## Closed glass cell: electroosmosis with back flow

**Problem.** A long glass capillary of radius $a$ joins two closed chambers filled with a model electrolyte. A uniform field $E$ acts along $+z$. Find the steady velocity $u(r)$ and the pressure gradient $G=\partial p/\partial z$ from two flow modes.

**Premises.** The flow is Stokes flow with uniform viscosity $\eta$, permittivity $\varepsilon$ and salt content, and end regions are neglected. The potential $\psi(r)$ is measured from the neutral chamber solution. At the wall $u(a)=0$ and $\psi(a)=\zeta$, with $e|\zeta|\ll k_BT$, so that $\nabla^2\psi=\kappa^2\psi$, where $\kappa^{-1}$ is the Debye length.

### Solution

**(a) Charge.** The solution regular on the axis is $\psi=\zeta I_0(\kappa r)/I_0(\kappa a)$. Poisson's equation gives $\rho=-\varepsilon\kappa^2\psi$.

**(b) Two modes.** Take

$$f_1=1-\frac{I_0(\kappa r)}{I_0(\kappa a)},\qquad f_2=1-\frac{r^2}{a^2},\qquad u=Af_1+Cf_2 .$$

Both vanish at the wall, and

$$\nabla^2f_1=-\kappa^2\frac{I_0(\kappa r)}{I_0(\kappa a)},\qquad \nabla^2f_2=-\frac{4}{a^2}.$$

The axial balance $\eta\nabla^2u+\rho E-G=0$ therefore contains two independent functions of $r$, namely $I_0(\kappa r)$ and a constant. Their coefficients give

$$A=U\equiv-\frac{\varepsilon\zeta E}{\eta},\qquad G=-\frac{4\eta C}{a^2}.$$

**(c) Closure.** The cross-sectional means are $\langle f_2\rangle=\tfrac12$ and

$$\langle f_1\rangle=F=1-\frac{2I_1(\kappa a)}{\kappa a\,I_0(\kappa a)} .$$

Zero net flow completes a two-by-two system:

$$\begin{pmatrix}1&0\\F&\tfrac12\end{pmatrix}\begin{pmatrix}A\\C\end{pmatrix}=\begin{pmatrix}U\\0\end{pmatrix}\;\Rightarrow\; C=-2FU .$$

Hence

$$\boxed{u=U\left[f_1-2Ff_2\right],\qquad G=\frac{8\eta UF}{a^2}}$$

For $U\neq0$ one of these modes is not enough: $f_1$ alone carries the net flow $UF\ne0$, and $f_2$ alone cannot balance a force that varies with $r$.

**(d) Numbers.** Given are $a=$ 250 nm, $E=$ 100 V/m, capillary length 1 cm and $T=$ 300 K. Assumed for the model are $\kappa^{-1}=$ 50 nm, $\zeta=$ −10 mV, $\varepsilon/\varepsilon_0=$ 80 and $\eta=$ 0.001 Pa s. Then $e|\zeta|/k_BT=$ 0.387, $\kappa a=$ 5.00 and $F=$ 0.643.

| Quantity | Value |
|---|---|
| Slip velocity $U$ | 708 nm/s |
| Mean velocity without back pressure, $UF$ | 455 nm/s |
| Axis velocity, closed cell | −228 nm/s |
| Radius where $u=0$, closed cell | 0.602 $a$ |
| End-to-end pressure difference $GL$ | 583 Pa |

The liquid on the axis moves against the wall slip, and the pressure rises along the direction of $U$.

The velocity $u/U$ in the closed cell is plotted against $r/a$ at fixed $\kappa a=$ 5.00, together with its two parts, the electroosmotic mode $f_1$ and the back flow $-2Ff_2$. The back flow outweighs the electroosmotic part in the core, while nearer the wall the electroosmotic part prevails; the two cancel at $r=$ 0.602 $a$.

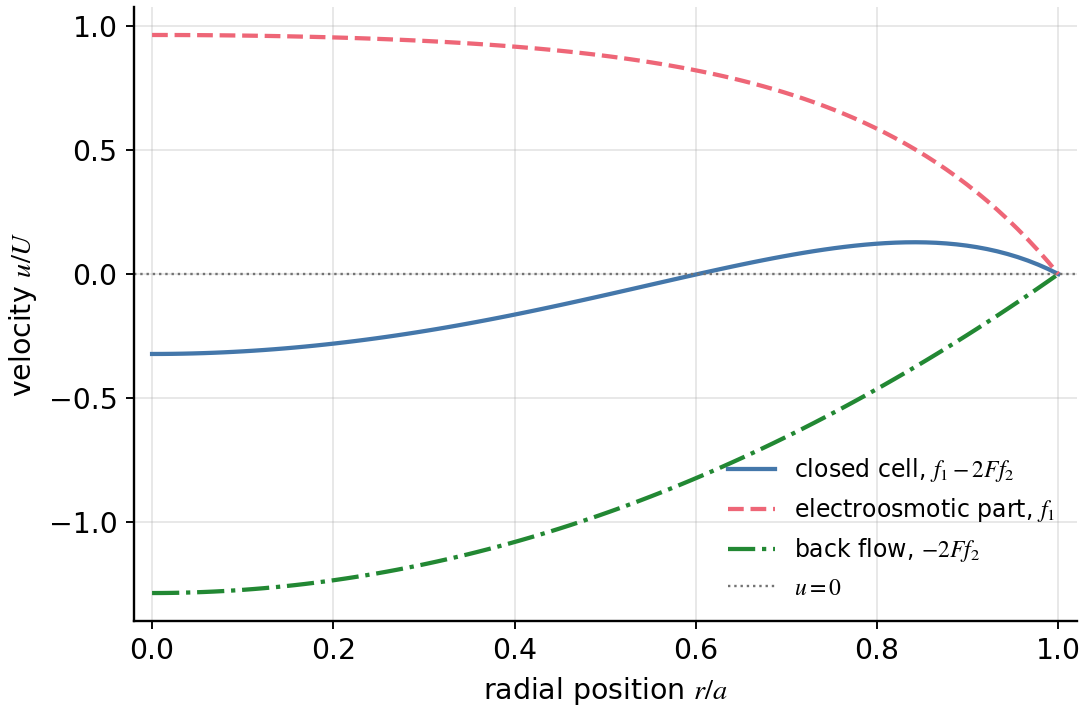

**(e) General statement.** For any regular $\psi(r)$ with $\psi(a)=\zeta$, two integrations of the axial balance give

$$u=-\frac{\varepsilon E}{\eta}\,[\zeta-\psi(r)]-\frac{G}{4\eta}(a^2-r^2).$$

Zero net flow then requires $G=-8\varepsilon E(\zeta-\langle\psi\rangle)/a^2$. Inserting $\psi$ from (a) reproduces the boxed result.

- **Open cell, $G=0$:** the mean velocity is $UF$, so the Rice–Whitehead factor $F$ multiplies the slip velocity.
- **Thin layer, $\kappa a\to\infty$:** since $0<I_1/I_0<1$, $F\to1$. At fixed $r<a$, $f_1\to1$, and the open cell shows the Helmholtz–Smoluchowski plug flow $u=U$. The closed cell gives $u\to U(2r^2/a^2-1)$, which vanishes at $r=a/\sqrt2$ and equals $-U$ on the axis.